Form birefringence of a deep-subwavelength line grating

Conventions

- Lines run along y, the pitch p lies along x, and light travels along z, down the height of the lines.
- Medium 1 (the line) has width w = fp and relative permittivity ε₁. Medium 2 (the fill) takes the rest of the pitch and has ε₂. Both media are isotropic, non-magnetic, lossless and free of dispersion, with ε₁, ε₂ real, positive and independent of ω.
- Time factor exp(−iωt), vacuum wave number k₀ = ω/c = 2π/λ.
- Parallel (∥): E along the lines. Perpendicular (⟂): E across the lines, H along them.
- ξ = x/p, a prime means d/dξ, and ⟨…⟩ is the mean over one period of ξ.
- κ = k₀p measures the pitch against the wavelength. "Deep subwavelength" means the limit κ → 0 at fixed ε₁, ε₂ and f.
- Short forms: Δ = ε₁ − ε₂ and D = fε₂ + (1−f)ε₁. Note the crossed weights in D.

Problem 1. Two scalar equations

A mode of the grating varies as exp(iβz) and does not depend on y. Incidence is normal, so the fields are periodic in x with period p. Write N = (β/k₀)², the squared effective index. Find the equation across one period for each polarisation, and a relation between N and field means.

Solution.

Parallel case. Put E = ŷ E(x) exp(iβz). Then div E = 0, and Maxwell's equations give ∇²E + k₀²εE = 0 in each medium. In the variable ξ:

E″ + κ²(ε − N)E = 0.   (1)

E and E′ are continuous at the walls, since E_y and H_z are tangential there.

Perpendicular case. Put H = ŷ H(x) exp(iβz). From curl H = −iωε₀εE:

E_x = βH/(ωε₀ε),   E_z = iH′/(ωε₀εp).

Insert both in the y component of curl E = iωμ₀H, which reads ∂E_x/∂z − ∂E_z/∂x = iωμ₀H. With k₀² = ω²ε₀μ₀:

(H′/ε)′ + κ²(1 − N/ε)H = 0.   (2)

H and H′/ε are continuous at the walls, since H_y and E_z are tangential there.

Now average (1) and (2) over one period. The derivative terms integrate to zero, because E′ and H′/ε are continuous and periodic. What remains, for κ > 0 and nonzero denominators, is

N∥ = ⟨εE⟩/⟨E⟩,   N⟂ = ⟨H⟩/⟨H/ε⟩.   (3)

Since D_y = ε₀εE and D_x = βH/ω, both lines of (3) say the same thing: N is the mean of D divided by ε₀ times the mean of E. The squared index of the mode is thus the effective permittivity for that field direction.

Problem 2. Field along the lines

Find ε∥, the limit of N∥ for κ → 0, for the mode whose N stays bounded.

Solution.

With N bounded, (1) becomes E″ = 0 as κ → 0. A periodic function with zero second derivative is a constant. A constant E drops out of (3):

ε∥ = ⟨ε⟩ = fε₁ + (1−f)ε₂.   (4)

The remaining modes keep a nonzero E″ in the limit. They need E″ = κ²N E with periodic E, so κ²N → −(2πm)² with m = 1, 2, … Their N tends to −∞, which makes β imaginary: these modes decay along z. One propagating mode is left for this polarisation.

Problem 3. Field across the lines

Find ε⟂, the limit of N⟂ for κ → 0. Then find the share of the electric energy that sits in the lines, for both polarisations.

Solution.

With N bounded, (2) becomes (H′/ε)′ = 0, so H′ = Cε with a constant C. Periodicity of H demands ⟨H′⟩ = C⟨ε⟩ = 0. Since ⟨ε⟩ > 0, C = 0 and H is constant. From (3):

1/ε⟂ = ⟨1/ε⟩ = f/ε₁ + (1−f)/ε₂,

ε⟂ = ε₁ε₂/[fε₂ + (1−f)ε₁] = ε₁ε₂/D.   (5)

Other modes have a non-constant H in the limit. Multiply ε(H′/ε)′ = κ²N H by H*/ε and average: −⟨|H′|²/ε⟩ = κ²N⟨|H|²/ε⟩. So κ²N is negative and nonzero, and these modes decay as well.

Energy shares. For media without dispersion, as assumed here, the electric energy density is proportional to ε|E|².

- Parallel: E is uniform, so the weights are fε₁ and (1−f)ε₂. Share in the lines: s∥ = fε₁/ε∥.
- Perpendicular: D_x is uniform, so E_x ∝ 1/ε and the weights are f/ε₁ and (1−f)/ε₂. Share in the lines: s⟂ = fε₂/D. The component E_z does not count in the limit: H′ is of order κ², so E_z/E_x is of order κ.

For ε₁ > ε₂ the shares obey s∥ > f > s⟂. The first follows from ε∥ < ε₁, the second from D > ε₂. The parallel field puts more of its energy into the high-permittivity lines than their volume share, the perpendicular field less.

Problem 4. The difference

Express ε∥ − ε⟂ in closed form. Give its sign and its behaviour at small contrast.

Solution.

Put (4) and (5) over the common denominator D:

ε∥ − ε⟂ = {[fε₁ + (1−f)ε₂][fε₂ + (1−f)ε₁] − ε₁ε₂}/D.

Multiply out the two brackets:

f²ε₁ε₂ + f(1−f)ε₁² + f(1−f)ε₂² + (1−f)²ε₁ε₂.

Collect the terms in ε₁ε₂, including the −ε₁ε₂. Their factor is f² + (1−f)² − 1 = −2f(1−f). The numerator is therefore f(1−f)(ε₁² + ε₂² − 2ε₁ε₂), and

ε∥ − ε⟂ = f(1−f)(ε₁ − ε₂)²/[fε₂ + (1−f)ε₁].   (6)

Sign. For 0 < f < 1 and ε₁ ≠ ε₂ every factor is positive, so ε∥ > ε⟂. This holds whether the lines or the fill have the higher permittivity.

Small contrast. Set ε₁ = ε₂ + η. Then (6) is f(1−f)η²/[ε₂ + (1−f)η], which starts as f(1−f)η²/ε₂. The difference is of second order in the contrast.

Index form. With n∥ = √ε∥ and n⟂ = √ε⟂, the birefringence is

Δn = n∥ − n⟂ = (ε∥ − ε⟂)/(n∥ + n⟂).   (7)

Problem 5. The fill factor of largest difference

For fixed ε₁ ≠ ε₂, find the f that maximises (6), and the maximum.

Solution.

Differentiate f(1−f)/D, with dD/df = −Δ:

d/df [f(1−f)/D] = [(1−2f)D + f(1−f)Δ]/D².

With D = ε₁ − fΔ the numerator is ε₁ − 2fε₁ + f²Δ = ε₁(1−f)² − ε₂f². It vanishes in 0 < f < 1 at one point:

f* = √ε₁/(√ε₁ + √ε₂).   (8)

The numerator is positive below f* and negative above it, so f* is the maximum. There f*(1−f*) = √(ε₁ε₂)/(√ε₁ + √ε₂)² and D = √(ε₁ε₂). Hence

(ε∥ − ε⟂)max = Δ²/(√ε₁ + √ε₂)² = (√ε₁ − √ε₂)².   (9)

The largest permittivity difference equals the square of the index difference of the two media. For ε₁ > ε₂, f* exceeds 1/2: the maximum lies at lines wider than the gaps. At f* a small change of line width leaves ε∥ − ε⟂ unchanged to first order.

Problem 6. First correction for finite pitch

Find the terms of order κ² in N∥ and N⟂.

Solution.

Place ξ = 0 at the centre of a line. The line fills |ξ| < f/2, and the fill lies in f/2 < ξ < 1 − f/2.

Parallel. Expand E = 1 + κ²E₂ + κ⁴E₄ + …, N∥ = ε∥ + κ²A∥ + …, with ⟨E⟩ = 1. Equation (1) gives, order by order:

κ²:  E₂″ = −(ε − ε∥)
κ⁴:  E₄″ = −(ε − ε∥)E₂ + A∥

The mean of E₄″ is zero. Use the first line and integrate by parts:

A∥ = ⟨(ε − ε∥)E₂⟩ = −⟨E₂″E₂⟩ = ⟨(E₂′)²⟩.

In the line ε − ε∥ = (1−f)Δ, in the fill it is −fΔ. With ⟨E₂′⟩ = 0 the slope is a triangle wave:

line:  E₂′ = −(1−f)Δ ξ
fill:  E₂′ = fΔ (ξ − 1/2)

Both give −f(1−f)Δ/2 at ξ = f/2. A straight segment running between −a and a has mean square a²/3. Here a = f(1−f)|Δ|/2 in both media, so

A∥ = f²(1−f)²Δ²/12.   (10)

Perpendicular. Expand H = 1 + κ²H₂ + κ⁴H₄ + …, N⟂ = ε⟂ + κ²A⟂ + …, and set g = H₂′/ε. Equation (2) gives:

κ²:  g′ = −(1 − ε⟂/ε)
κ⁴:  (H₄′/ε)′ = −(1 − ε⟂/ε)H₂ + A⟂/ε

Average the second line, insert the first and integrate by parts:

A⟂/ε⟂ = ⟨(1 − ε⟂/ε)H₂⟩ = −⟨g′H₂⟩ = ⟨gH₂′⟩ = ⟨εg²⟩.

From (5), 1 − ε⟂/ε₁ = (1−f)Δ/D and 1 − ε⟂/ε₂ = −fΔ/D. So g is the triangle wave above divided by D, plus a constant. Periodicity of H₂ demands ⟨εg⟩ = 0. The triangle averages to zero in each medium separately, so the constant is zero. The mean square of g is f²(1−f)²Δ²/(12D²) in each medium, and

A⟂ = ε⟂ε∥ f²(1−f)²Δ²/(12D²).   (11)

Both corrections are positive for 0 < f < 1 and ε₁ ≠ ε₂. To order κ², a larger pitch at fixed f and λ raises both effective permittivities.

Problem 7. Mode equations without expansion

For ε₁ > ε₂, find equations that fix N∥ and N⟂ at finite κ. Show that they return (4) and (5) for κ → 0.

Solution.

Seek N between ε₂ and ε₁, and write q₁ = √(ε₁ − N), q₂ = √(N − ε₂). The cell is symmetric about the line centre, and the mode that is constant for κ → 0 is even about it. In the line the field goes as cos(κq₁ξ), in the fill as cosh[κq₂(ξ − 1/2)].

Parallel: match E′/E at ξ = f/2.

q₁ tan(κfq₁/2) = q₂ tanh(κ(1−f)q₂/2)   (12)

Perpendicular: match H′/(εH) at ξ = f/2.

(q₁/ε₁) tan(κfq₁/2) = (q₂/ε₂) tanh(κ(1−f)q₂/2)   (13)

Let κf√Δ < π, so that the argument of the tangent stays below π/2. As N rises from ε₂ to ε₁, each left side falls from a positive value to zero, and each right side rises from zero. Each equation thus has one root in the interval. Its field has no zero, which identifies it as the lowest mode, the one that is constant for κ → 0.

Small κ: replace tan y and tanh y by y.

- (12) becomes f(ε₁ − N) = (1−f)(N − ε₂), so N = fε₁ + (1−f)ε₂.
- (13) becomes f(1 − N/ε₁) = (1−f)(N/ε₂ − 1), so 1 = N[f/ε₁ + (1−f)/ε₂].

These are (4) and (5).

Problem 8. Path difference and sensitivity to line width

The lines have height h. Count the propagation phase of one downward pass, without reflections and without phase shifts at the top and bottom faces. Find the path difference between the polarisations and its change with line width at fixed p and h, in the limit κ → 0.

Solution.

Each polarisation gains the phase k₀nh. The path difference and the phase difference are

L = hΔn,   δ = 2πL/λ.   (14)

The parallel field gains the larger phase, since n∥ > n⟂.

Width. From (4), dε∥/df = Δ. From (5), dε⟂/df = ε⟂Δ/D. With dn/df = (dε/df)/(2n):

dΔn/df = (Δ/2)(1/n∥ − n⟂/D).   (15)

Since f = w/p,

dL/dw = (h/p) dΔn/df.   (16)

This is a pure number: path difference gained per unit of added line width.

Problem 9. Silicon fins filled with SiO₂ at 633 nm

A fin array has pitch 30 nm, fin width 12 nm and fin height 50 nm. The space between the fins is filled with oxide to the top. Represent the fins and the fill by lossless media without dispersion, with assumed permittivities ε₁ = 15 and ε₂ = 2.1. The results below are those of this model.

(a) Find ε∥, ε⟂, their difference and Δn in the limit κ → 0.
(b) Check them against the finite pitch.
(c) Find the path difference and its sensitivity to fin width.
(d) By how much is the width misjudged if (7) is used to infer it from the Δn of the finite-pitch grating?

Solution.

(a) The fill factor is f = w/p = 0.400, and D = 9.84.

From (4): ε∥ = 7.26, n∥ = 2.69.
From (5): ε⟂ = 3.20, n⟂ = 1.79.
From (6): ε∥ − ε⟂ = 4.06.
From (7): Δn = 0.905.

By the energy shares of Problem 3, the fins hold 82.6 % of the electric energy for the parallel field and 8.54 % for the perpendicular one.

The maximum (9) is 5.88 and lies at f* = 0.728. The array has f below f*, so wider fins at the same pitch raise ε∥ − ε⟂ until f* is reached.

The maximisation of (6) over the fill factor is shown here by plotting ε∥, ε⟂ and their difference against f in the limit κ → 0, with ε₁ = 15 and ε₂ = 2.1 held fixed. ε∥ rises along a straight line, while ε⟂ rises slowly at first and steeply near f = 1. Their difference peaks at f*, where the two curves have equal slope, and vanishes at f = 0 and f = 1.

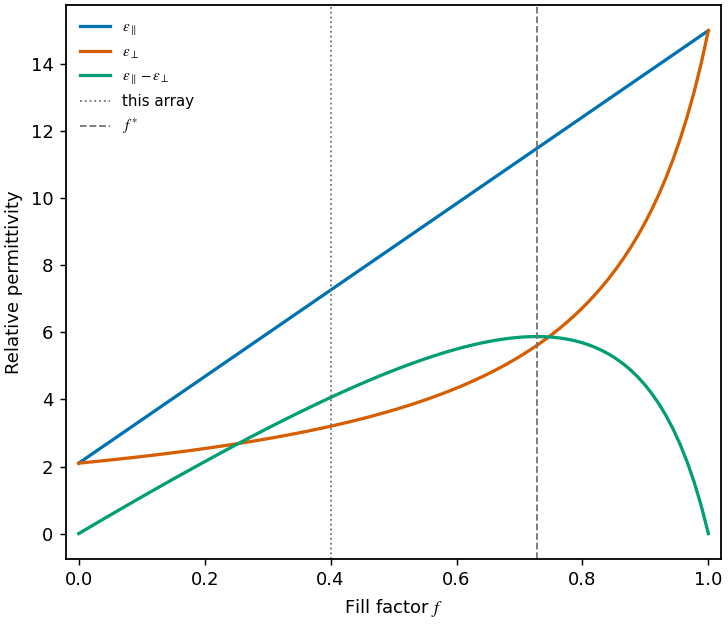

(b) Here κ = 2πp/λ = 0.298. The condition of Problem 7 is met, since κf√Δ = 0.428 is below π. The corrections (10) and (11) have A∥ = 0.799 and A⟂ = 0.192. The last column holds the roots of (12) and (13).

Quantity | κ → 0 | with κ² term | mode equation
ε∥ | 7.2600 | 7.3308 | 7.3311
ε⟂ | 3.2012 | 3.2182 | 3.2185
ε∥ − ε⟂ | 4.059 | 4.113 | 4.113
Δn | 0.9052 | 0.9136 | 0.9136

At this pitch the limit formula gives a difference ε∥ − ε⟂ that is 1.3 % below the value from the mode equations.

(c) In the limit κ → 0, (14) gives L = 45.3 nm and δ = 25.7 degrees for one pass. From (15), dΔn/df = 1.22. From (16), dL/dw = 2.04. For small changes of fin width, the path difference changes to first order by 2.04 times the change in width.

(d) The finite-pitch grating has the larger Δn, by 0.0083. An evaluation with (7) assigns this excess to the width. To first order the inferred width is too large by

δw = p(Δn_mode − Δn)/(dΔn/df) = 0.20 nm.

Using the roots of (12) and (13) in place of (4) and (5) removes this bias within the model.